# Closed solution for self-retarding structural ageing

## Statement

A glass is held at constant temperature $T$. Its structure is described by one variable, the fictive temperature $T_f$: the temperature at which the equilibrium liquid would have the same structure. Write $\delta=T_f-T$ for the excess, with initial value $\delta_0>0$ at $t=0$.

**Premises.**

1. The excess relaxes at the rate $d\delta/dt=-\delta/\tau$, where $\tau$ is the instantaneous relaxation time.
2. At the fixed $T$, $\ln\tau$ is linear in $T_f$, so that $\tau=\tau_e e^{-a\delta}$. Here $a>0$ is constant, and $\tau_e>0$ is the relaxation time of the equilibrated structure, $\delta=0$.

Together they give

$$\frac{d\delta}{dt}=-\frac{\delta}{\tau_e}\,e^{a\delta}.$$

**Conventions.** For $x>0$ the exponential integral is

$$E_1(x)=\int_x^\infty\frac{e^{-u}}{u}\,du .$$

The reduced excess is $x=a\delta$, with $x_0=a\delta_0$. $W$ is the principal branch of the Lambert function, defined by $W(z)e^{W(z)}=z$; it increases for $z>0$. $\gamma_E$ is Euler's constant.

**Results.**

**(A) Closed solution.** For every $t\ge 0$ the excess is the unique positive root of

$$E_1(a\delta)-E_1(a\delta_0)=\frac{t}{\tau_e}.$$

**(B) Quasi-logarithmic ageing.** For every $t>0$,

$$\left(1-e^{-a(\delta_0-\delta)}\right)\frac{a\delta}{1+a\delta}\;<\;-a\,\frac{d\delta}{d\ln t}\;<\;1 .$$

The slope $d\delta/d\ln t$ therefore approaches $-1/a$ when both $a(\delta_0-\delta)\gg1$ (the initial transient is over) and $a\delta\gg1$ (equilibrium is still far away).

**(C) Explicit bracket.** With $\theta=\left[t/\tau_e+E_1(a\delta_0)\right]^{-1}$,

$$W(e\,\theta)-1\;<\;a\delta\;<\;W(\theta).$$

**(D) Final approach.** As $t\to\infty$,

$$\delta(t)\,e^{t/\tau_e}\;\to\;\frac{1}{a}\,e^{-\gamma_E-E_1(a\delta_0)} .$$

## Why the ageing retards itself

Differentiating $\tau=\tau_e e^{-a\delta}$ and inserting premise 1 gives

$$\frac{d\tau}{dt}=-a\tau\,\frac{d\delta}{dt}=a\delta>0 .$$

Each reduction of the excess lengthens the relaxation time that governs the next reduction.

## Proof of (A)

Multiplying the rate equation by $a$ gives

$$\frac{dx}{dt}=-\frac{x\,e^{x}}{\tau_e}.$$

While $x>0$, division by $x e^x$ separates the variables:

$$-\frac{e^{-x}}{x}\,dx=\frac{dt}{\tau_e}.$$

Integration from the initial state to time $t$ gives

$$\int_{x}^{x_0}\frac{e^{-u}}{u}\,du=E_1(x)-E_1(x_0)=\frac{t}{\tau_e}.$$

It remains to show that this relation fixes $x$ at all later times. The derivative $E_1'(x)=-e^{-x}/x$ is negative, so $E_1$ decreases strictly. It tends to infinity as $x\to0$ and to zero as $x\to\infty$. Hence it takes each positive value once, and the equation $E_1(x)=E_1(x_0)+t/\tau_e$ has one positive root for every $t\ge0$. Differentiating this equation with respect to $t$ returns the rate equation, so the root is a solution. It stays positive at every finite time, which justifies the division by $x$.

## Proof of (B)

**Step 1: the slope.** Multiply the rate equation by $t$ and replace $t/\tau_e$ by means of (A):

$$-\frac{dx}{d\ln t}=\left[E_1(x)-E_1(x_0)\right]x e^x
=\left[1-\frac{E_1(x_0)}{E_1(x)}\right]G(x),\qquad G(x)=x e^xE_1(x).$$

**Step 2: bounds on $G$.** The substitution $u=x+v$ in $E_1$ gives

$$G(x)=\int_0^\infty e^{-v}\,\frac{x}{x+v}\,dv .$$

Since $x/(x+v)<1$ for $v>0$ and $\int_0^\infty e^{-v}dv=1$, it follows that $G(x)<1$. For the lower bound, subtract from $x/(x+v)$ its tangent at $v=1$:

$$\frac{x}{x+v}-\left[\frac{x}{x+1}-\frac{x(v-1)}{(x+1)^2}\right]=\frac{x(v-1)^2}{(x+v)(x+1)^2}\ge0 .$$

The term linear in $v-1$ drops out on integration, because $\int_0^\infty(v-1)e^{-v}dv=0$. The right-hand side is positive except at $v=1$, so

$$\frac{x}{x+1}<G(x)<1 .$$

**Step 3: the transient factor.** For $t>0$ we have $x<x_0$. Shifting the integration variable by $x_0-x$,

$$E_1(x_0)=e^{-(x_0-x)}\int_x^\infty\frac{e^{-v}}{v+x_0-x}\,dv<e^{-(x_0-x)}E_1(x).$$

The square bracket in Step 1 therefore lies between $1-e^{-(x_0-x)}$ and 1. Multiplication by the bounds on $G$ proves (B).

**Consequence for a time interval.** Choose $0<\varepsilon<1$. As long as

$$\frac1\varepsilon\le a\delta\le a\delta_0-\ln\frac1\varepsilon ,$$

the lower bound in (B) is at least $(1-\varepsilon)/(1+\varepsilon)$. Integrating over $\ln t$ between two times $t_1<t_2$ in this range gives

$$\frac{1-\varepsilon}{1+\varepsilon}\,\frac{1}{a}\ln\frac{t_2}{t_1}\le\delta(t_1)-\delta(t_2)\le\frac1a\ln\frac{t_2}{t_1}.$$

This is the precise meaning of quasi-logarithmic ageing. The range is non-empty if $a\delta_0\ge1/\varepsilon+\ln(1/\varepsilon)$.

## Proof of (C)

By (A), $E_1(x)=1/\theta$. Dividing the bounds on $G$ by $xe^x$ gives

$$\frac{e^{-x}}{x+1}<\frac1\theta<\frac{e^{-x}}{x}.$$

The right inequality reads $xe^x<\theta$, hence $x<W(\theta)$. The left one reads $(x+1)e^x>\theta$. Multiplied by $e$, it becomes $(x+1)e^{x+1}>e\theta$, hence $x+1>W(e\theta)$.

## Proof of (D)

Integration by parts gives

$$E_1(x)+\ln x=(1-e^{-x})\ln x+\int_x^\infty e^{-u}\ln u\,du .$$

As $x\to0$ the first term vanishes and the integral tends to $\int_0^\infty e^{-u}\ln u\,du=-\gamma_E$. By (A), $x\to0$ as $t\to\infty$, so

$$\ln x+\frac{t}{\tau_e}+E_1(x_0)=\ln x+E_1(x)\to-\gamma_E .$$

Exponentiating and dividing by $a$ proves (D).

## Numerical illustration: a model selenium glass near room temperature

Consider a model glass representing selenium aged at 295 K. Its parameters are assumed: $a$ = 0.6 K⁻¹, $\tau_e$ = 10⁸ s and $\delta_0$ = 20 K. The results below belong to this model and are not measured properties of selenium.

The initial reduced excess is $a\delta_0$ = 12, and the initial relaxation time $\tau_e e^{-a\delta_0}$ is 614 s. Solving (A) for $a\delta$ at three ageing times, and evaluating the slope from Step 1 of the proof of (B), gives:

| $t$ (s) | $a\delta$ | $\delta$ (K) | $T_f$ (K) | $-a\,d\delta/d\ln t$ |
|---|---|---|---|---|
| 1000 | 9.16 | 15.3 | 310.3 | 0.868 |
| 10000 | 7.12 | 11.9 | 306.9 | 0.884 |
| 100000 | 5.12 | 8.53 | 303.5 | 0.854 |

A value of 1 in the last column would be the limiting logarithmic law, a fall of $(\ln 10)/a$ = 3.84 K per decade of time. Between the second and third rows the excess falls by 3.34 K. At the second time, (C) brackets $a\delta$ between 7.112 and 7.228, while the root of (A) is 7.124.

The excess stays near its initial value at first, then falls almost in a straight line against $\ln t$, and flattens as it nears equilibrium. The curves show $\delta$ from (A) for $\delta_0$ = 20 K and for two smaller initial excesses, 15 K and 10 K, with $a$ = 0.6 K⁻¹ and $\tau_e$ = 10⁸ s held fixed. A larger $\delta_0$ gives an earlier start and a longer nearly straight stretch, while at late times the three curves run together.

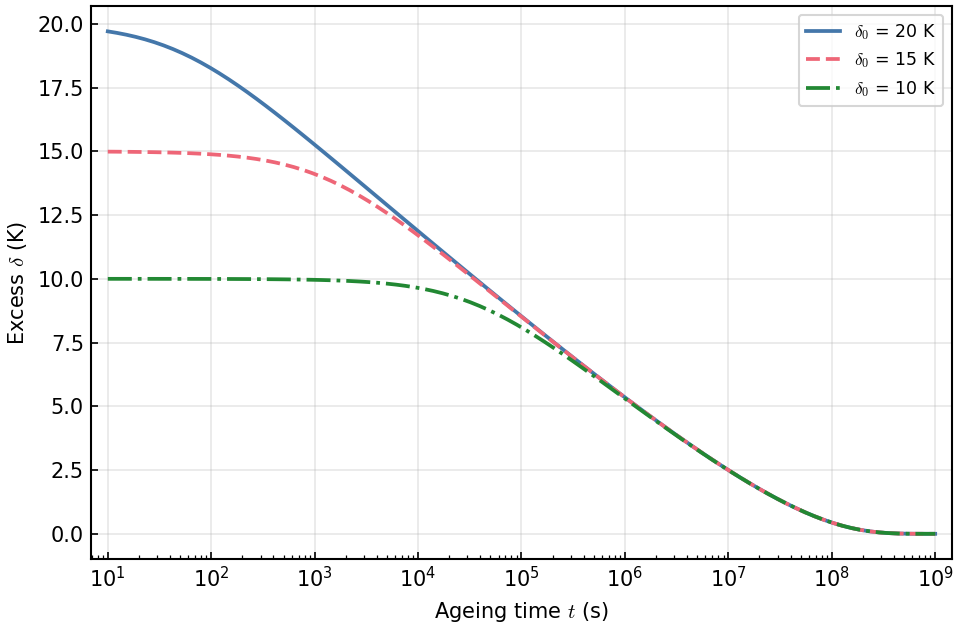

The retardation also appears in successive halvings of the excess. By (A), the first halving, from $\delta_0$ to $\delta_0/2$, takes 3.60 × 10⁴ s. The second, from $\delta_0/2$ to $\delta_0/4$, takes 1.27 × 10⁶ s, longer by a factor of 35.3.